1. At the Hamiltonian: the range of the rotor index

A spin S = 1/2 is coupled to protons I_j, which are irradiated. Hamiltonians are in angular-frequency units, in the doubly rotating frame, and propagate as exp(−iHt). The premises are high field, magic-angle spinning at ω_r = 2π/τ_r, rectangular pulses on resonance, and no isotropic offsets, J couplings or relaxation. The internal Hamiltonian is

H(t) = Σ_j X_j I_jz + Σ_(i<j) b_ij (3 I_iz I_jz − I_i·I_j),  X_j = Ω_j + 2 d_j S_z.  (1)

Here Ω is the anisotropic proton shift, d the heteronuclear dipolar coupling and b the homonuclear one. The shift of S commutes with all terms and is left out. S_z is conserved and can be treated as the number ±1/2.

Take each tensor to be axial. Each coupling is then a constant, Ω₀, d₀ or b₀, times the Legendre polynomial P₂(cos ϑ), where ϑ is the angle between tensor axis and field. For an axis at the angle θ to the rotor, cos ϑ = (cos θ + √2 sin θ cos u)/√3, with u = ω_r t + γ and γ the initial rotor phase. Squaring gives

P₂(cos ϑ) = (1/√2) sin 2θ cos u + ½ sin²θ cos 2u.  (2)

Every coupling is thus a series such as d(t) = Σ d⁽ⁿ⁾ exp(inω_r t), with n = ±1, ±2 and d⁽⁻ⁿ⁾ = d⁽ⁿ⁾*.

2. At the pulse cycle: where the third frequency comes from

Both sequences repeat two pulses of length τ_p, amplitude ω₁ and phases +φ, then −φ, so that H_rf = ω₁(I_x cos φ ± I_y sin φ) for each proton. Two-pulse phase modulation (TPPM) is taken with 0 < φ < π/4, and X inverse-X (XiX) has φ = π/2. The cycle lasts 2τ_p, so the modulation frequency is ω_m = π/τ_p. The flip angle is β = ω₁τ_p.

A pulse about the unit vector e has the propagator cos(β/2) − 2i sin(β/2) e·I. The rule (e·I)(e′·I) = e·e′/4 + (i/2)(e × e′)·I gives the product of the two pulses:

U(2τ_p) = 1 − 2 sin²(β/2) cos²φ − 2i[I_x sin β cos φ + I_z sin²(β/2) sin 2φ].  (3)

This is a rotation, ±exp(−2iω_e τ_p I_z′), about an axis z′. Choosing the sign so that 0 ≤ ω_e ≤ ω_m/2 fixes the effective frequency ω_e:

cos(ω_e τ_p) = |1 − 2 sin²(β/2) cos²φ|.  (4)

The field repeats after one cycle, but the spin has turned by 2ω_e τ_p.

3. At the interaction frame: the three indices

Let U(t) be the propagator of H_rf. By (3), P(t) = U(t) exp(iω_e t I_z′) has the period 2τ_p up to a sign, so P†I_zP is a Fourier series in ω_m. The remaining rotation about z′ leaves I_z′ unchanged and multiplies the raising operator I₊′ = I_x′ + iI_y′ by exp(iω_e t). Hence Ĩ_z = U†I_zU is

Ĩ_z(t) = I_z′ Σ_k a_k exp(ikω_m t) + ½[c(t) I₊′ + h.c.],
c(t) = Σ_k c_k exp(if_k t),  f_k = kω_m + ω_e,  (5)

where h.c. is the Hermitian conjugate. Inserting (5) into (1) gives terms H_nkl exp(iνt) with

ν = nω_r + kω_m + lω_e.

The terms in X contain one factor Ĩ_z and have |l| ≤ 1. The terms in b contain two, while I_i·I_j is invariant, so they have |l| ≤ 2. The index k is any integer.

4. At the word "resonance": first and second order

Treat the phases ω_r t, ω_m t and ω_e t as independent angles. In the basis of their Fourier modes the problem has a time-independent Floquet operator. Block (n, k, l) carries ν on its diagonal, and H_nkl links blocks whose labels differ by (n, k, l). Linked blocks are degenerate when

nω_r + kω_m + lω_e = 0.  (6)

To find what survives, collect all terms of equal frequency into H_ν. Call the static part H₀ and the oscillating part V. Transform the state by exp(iK), with K = Σ_(ν≠0) H_ν exp(iνt)/(iν), so that dK/dt = V. To second order the new Hamiltonian is

H₀ + i[K, H₀] + (i/2)[K, V].

The second term has zero mean. Keeping the static parts gives the effective Hamiltonians of first and second order:

H̄₁ = H₀,  H̄₂ = ½ Σ_(ν≠0) [H_ν, H_−ν]/ν.  (7)

The premise is that every oscillating term removed is small against its own frequency. The expansion is stopped at H̄₂.

A first-order resonance is a single term that obeys (6), so |n| = 1 or 2. A second-order resonance is a pair of terms whose summed indices, not all zero, obey (6). Two rotor indices add up to at most 4, so it has |n| ≤ 4. Pairs whose indices sum to (0, 0, 0) contribute at any spinning frequency and form the nonresonant part of H̄₂.

5. At XiX: the positions

For φ = π/2 the right side of (3) is 1, because the second pulse undoes the first. Thus ω_e = 0 for every β. Condition (6) becomes nω_r = kω_m with positive n and k, or

τ_p/τ_r = k/(2n).  (8)

First-order resonances, n = 1 and 2, lie at the multiples of 1/4. Second order extends to n = 3 and 4 and adds the remaining multiples of 1/6 and 1/8. None of these positions depends on ω₁.

6. At XiX: the strengths

Turn the axes about z so that the pulses lie along +x and −x, which leaves (1) unchanged. Then Ĩ_z = I_z cos ψ + I_y sin ψ, where ψ rises linearly from 0 to β and falls back to 0. Introduce

I_Z = I_z cos(β/2) + I_y sin(β/2),  I_Y = I_y cos(β/2) − I_z sin(β/2),

so that Ĩ_z = I_Z cos(ψ − β/2) + I_Y sin(ψ − β/2). The angle ψ − β/2 is even in t and changes sign after τ_p. Its cosine therefore has even harmonics and its sine odd ones. Averaging each against cos(kω_m t) over one pulse gives the coefficient of exp(ikω_m t):

even k: A_k I_Z, with A_k = 2β sin(β/2)/(β² − k²π²),
odd k: A_k I_Y, with A_k = 2β cos(β/2)/(β² − k²π²).  (9)

At a first-order resonance the terms (n, −k) and (−n, k) are static. Since A_−k = A_k, they recouple the heteronuclear interaction as A_k(d⁽ⁿ⁾ + d⁽⁻ⁿ⁾) times 2I_Z S_z for even k, or times 2I_Y S_z for odd k. The amplitude ω₁ thus sets the strength through β.

Off resonance the partner of (n, k) in (7) is (−n, −k). Among the terms in X both carry the same proton operator and commute. The shift–dipole cross term, the part of H̄₂ proportional to Ωd, therefore vanishes for every β. Commutators involving b remain in (7).

At a second-order resonance two terms in X contribute if one carries I_Z and the other I_Y, which requires an odd total k. For n = 4 both have rotor index 2, and their pulse indices are m and −m − k. The first has ν = (m + k/2)ω_m. Exchanging them reverses both ν and the commutator, so we may sum over even m and drop the factor ½. With [I_Z, I_Y] = −iI_x and the conjugate pairs added,

H̄₂ = 2W Im[(X⁽²⁾)²] I_x,  W = Σ_(m even) A_m A_(m+k)/[(m + k/2)ω_m].  (10)

The cross term has returned, as 4W Im(Ω⁽²⁾d⁽²⁾) times 2I_x S_z.

7. At the cross term when ω_e is not zero

Assume that no resonance of first or second order is met, and consider the terms in X. Those with l = 0 commute with their partners, as do operators of different protons. Each term ½X⁽ⁿ⁾c_k I₊′ pairs with its conjugate, and [I₊′, I₋′] = 2I_z′. For each proton (7) gives

H̄₂ = ½ I_z′ Σ_(n,k) |X⁽ⁿ⁾|² |c_k|²/(nω_r + f_k).

Because (2S_z)² = 1, we have |X⁽ⁿ⁾|² = |Ω⁽ⁿ⁾|² + |d⁽ⁿ⁾|² + 4S_z Re(Ω⁽ⁿ⁾d⁽ⁿ⁾*). Combining n with −n, the cross term is κ times 2I_z′S_z, with

κ = Σ_(n=1,2) Re(Ω⁽ⁿ⁾d⁽ⁿ⁾*) Q_n,
Q_n = Σ_k |c_k|² G_n(f_k),  G_n(f) = 2f/(f² − n²ω_r²).  (11)

Continuous-wave (cw) irradiation along x has z′ = x and a single component, of unit modulus, at f = ω₁. With r_n = nω_r/ω₁, taken below 1 from here on,

Q_n(cw) = 2/[ω₁(1 − r_n²)].  (12)

G_n is odd in f. Components of equal weight at opposite frequencies therefore cancel in (11).

8. At TPPM: the secondary field

The TPPM field consists of a constant x component ω₁ cos φ and a y component ω₁ sin φ multiplied by a square wave of values ±1. In a frame rotating about x at ω_m, I_y becomes I_y cos ω_m t − I_z sin ω_m t. The square wave has mean product zero with the cosine and 2/π with the sine. The averaged field is

(ω₁ cos φ − ω_m) I_x − (2/π) ω₁ sin φ I_z.  (13)

At τ_p = π/(ω₁ cos φ) the x component vanishes, leaving a secondary field (2/π)ω₁ sin φ along −z. This field makes I_x precess, so the cw cross term, proportional to 2I_x S_z, averages to zero over one turn.

The average (13) is of first order in the modulated field. It leaves terms of order φ² undetermined, and 1/cos φ − 1 is itself of that order. Fixing the pulse length to order φ² requires (11).

9. At TPPM with π pulses: the coefficients

For β = π, equation (3) reads U = −exp(4iφI_z). Thus z′ = −z, ω_m = ω₁ and

ω_e = εω₁,  ε = 2φ/π,

which agrees with the secondary field to first order in φ. During the first pulse

Ĩ_z = I_z cos ω₁t + (I_y cos Φ − I_x sin Φ) sin ω₁t,

with Φ = φ. A π pulse inverts I_z and reflects transverse directions about its own axis, so the same form holds in the second pulse with Φ = 3φ. Each completed cycle adds 4φ. Hence Φ = (2p + 1)φ in pulse number p = 0, 1, 2, …

Choose x′ = x and y′ = −y. Comparison with (5) gives a_±1 = −1/2 and c(t) = i sin(ω₁t) exp(iΦ). The difference Φ − ω_e t is a sawtooth that falls from φ to −φ in each pulse. Integration over one pulse shows that exp[i(Φ − ω_e t)] has the coefficient sin φ/(φ + mπ) at the frequency 2mω₁. The factor i sin ω₁t shifts each frequency by ±ω₁ with weight ±1/2. Therefore c_k is zero for even k, and

c_k = (2/π) sin φ/[(k + ε)² − 1] for odd k.  (14)

The first-order heteronuclear resonances lie at nω_r = ω₁ and at nω_r = |k + ε|ω₁ with odd k. All are avoided if (1 − ε)ω₁ > 2ω_r.

The homonuclear term is a product of two such series and has even k. Its k = 0 part permits resonances at nω_r = |l|ω_e. Its l = 2 part is (3/4) b_ij c(t)² I_i₊′ I_j₊′, and the k = 0 coefficient of c(t)² is Σ c_k c_−k, which tends to 2c₁c₋₁ = −1/2 for small φ. The double-quantum term −(3/8) b_ij⁽⁻ⁿ⁾ I_i₊′ I_j₊′ + h.c. is thus recoupled at nω_r = 2ω_e, that is, at

φ = nπω_r/(4ω₁),  n = 1, 2.  (15)

10. At the TPPM pulse length: where the cross term vanishes

Expand (11) in ε at fixed r_n. By (14), |c_±1|² = (1 ∓ ε)/4 to first order, at the frequencies ±ω₁(1 ± ε). All other weights are of order ε². The leading contributions cancel and leave

Q_n = (ε/2)[ω₁G_n′(ω₁) − G_n(ω₁)] = −ε Q_n(cw)/(1 − r_n²),

where the prime on G_n denotes the derivative. This does not tend to (12) as φ → 0. Equation (11) discards pairs with total l = ±1 as oscillating, so it presupposes that ω_e is large against their amplitude.

Now put β = π(1 + δ), with δ of order ε². By (3) the axis z′ points along (δ, 0, −ε) to leading order. It is tilted towards x by η = δ/ε, which is of order ε, whereas the frequencies and P(t) change by order ε² at most.

To lowest order P†I_zP = I_z cos ω_m t + I_y sin ω_m t. Projection on x′ = (cos η, 0, sin η) and y′ = −y gives

c(t) exp(−iω_e t) = sin η cos ω_m t + i sin ω_m t.

The tilt thus adds ±η/2 to |c_±1|², and so adds ηQ_n(cw) to Q_n. To first order in ε,

Q_n/Q_n(cw) = δ/ε − ε/(1 − r_n²).  (16)

The contribution of rotor index n to the second-order cross term vanishes, to order φ², at

τ_p = (π/ω₁)[1 + 4φ²/(π²(1 − r_n²))].  (17)

The pulse length from (13) has φ²/2 in place of the second term in the bracket.

11. At the numbers: a model CH₂ group

Take a model CH₂ unit of a polyethylene chain, with ¹³C as the spin S, ω_r/2π = 12 kHz and a TPPM phase φ = 7.5°. Assume ω₁/2π = 100 kHz, d₀/2π = 20 kHz, and Ω₀/2π = 2 kHz with each shift tensor along its C–H bond. Assume also a tetrahedral H–C–H angle and a crystallite whose H–H vector lies along the rotor axis. The results are coefficients of H̄₁ and H̄₂ for this model.

By (2), b vanishes in this orientation. Both bonds have sin²θ = 1/3, so |d⁽¹⁾| = d₀/3 and |d⁽²⁾| = d₀/12, and likewise for Ω. For each proton

κ = Ω₀d₀(Q₁/3² + Q₂/12²).

Continuous irradiation gives, from (12), κ/2π = 96.1 Hz.

TPPM with π pulses has τ_p = 5.000 µs and ω_e/2π = 8.33 kHz, while the secondary field in (13) is 8.31 kHz. The slowest single term in X oscillates at 67.7 kHz. A noncommuting pair has even total k and |l| ≤ 1, and its smallest nonzero total frequency is (ω_r − ω_e)/2π = 3.67 kHz. No resonance is met, and (11) with (14) gives κ/2π = −8.20 Hz, smaller in magnitude than the cw value by a factor of 11.7.

At τ_p = π/(ω₁ cos φ) = 5.043 µs, equation (16) gives κ/2π = 1.8 Hz, of the opposite sign. The zeros (17) lie between these two pulse lengths, at 5.035 µs for n = 1 and 5.037 µs for n = 2. For crystallites with b ≠ 0, the double-quantum resonances (15) lie at φ = 5.40° and 10.8°, on either side of the given phase.

How closely must the TPPM pulse length be set to remove the cross term? The plot shows κ/2π from (16) against τ_p for the model CH₂ group, at fixed φ = 7.5°, ω₁/2π = 100 kHz and ω_r/2π = 12 kHz. The coefficient rises linearly from its negative value for π pulses and crosses zero only about 35 ns later, close to the zero (17) of the dominant n = 1 part, while the pulse length π/(ω₁ cos φ) slightly overshoots.

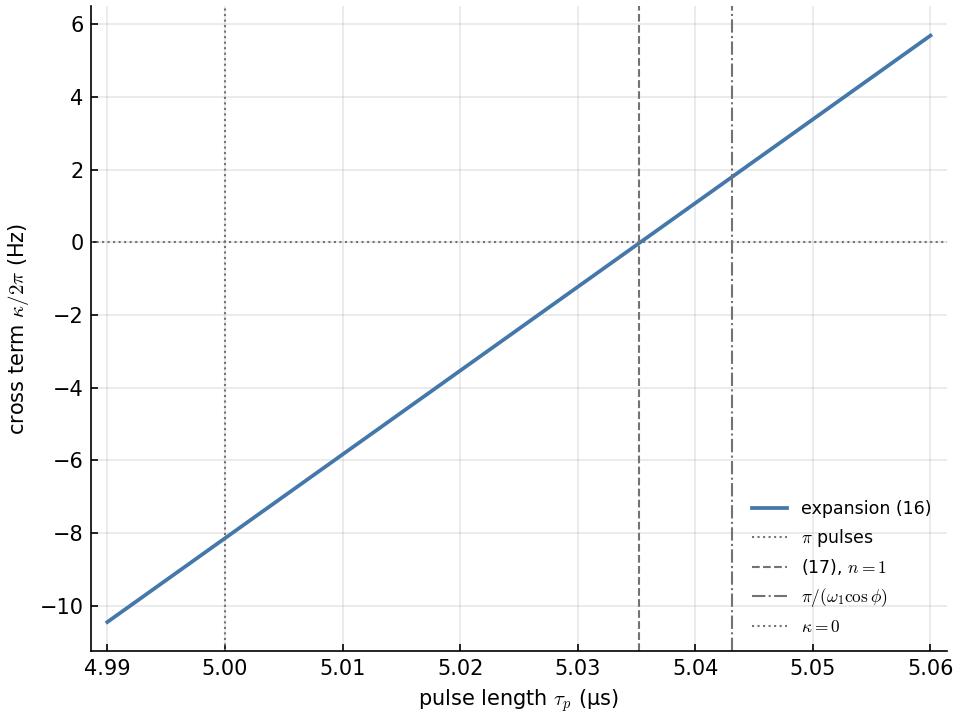

For XiX, (8) gives four resonances from τ_p/τ_r = 3/4 to 1:

3/4: τ_p = 62.5 µs, first order, (n, k) = (2, 3)
5/6: τ_p = 69.4 µs, second order, (n, k) = (3, 5)
7/8: τ_p = 72.9 µs, second order, (n, k) = (4, 7)
1: τ_p = 83.3 µs, first order, (n, k) = (1, 2) and (2, 4)

At 3/4, equation (9) gives A₃ = 0.0382. The recoupled coefficient of 2I_Y S_z, maximised over the rotor phase and divided by 2π, is 127 Hz. At 7/8, equation (10) gives 0.87 Hz for the coefficient of 2I_x S_z, taken in the same way. Between the listed pulse lengths, wherever the premise of (7) holds, the shift–dipole cross term in H̄₂ is zero.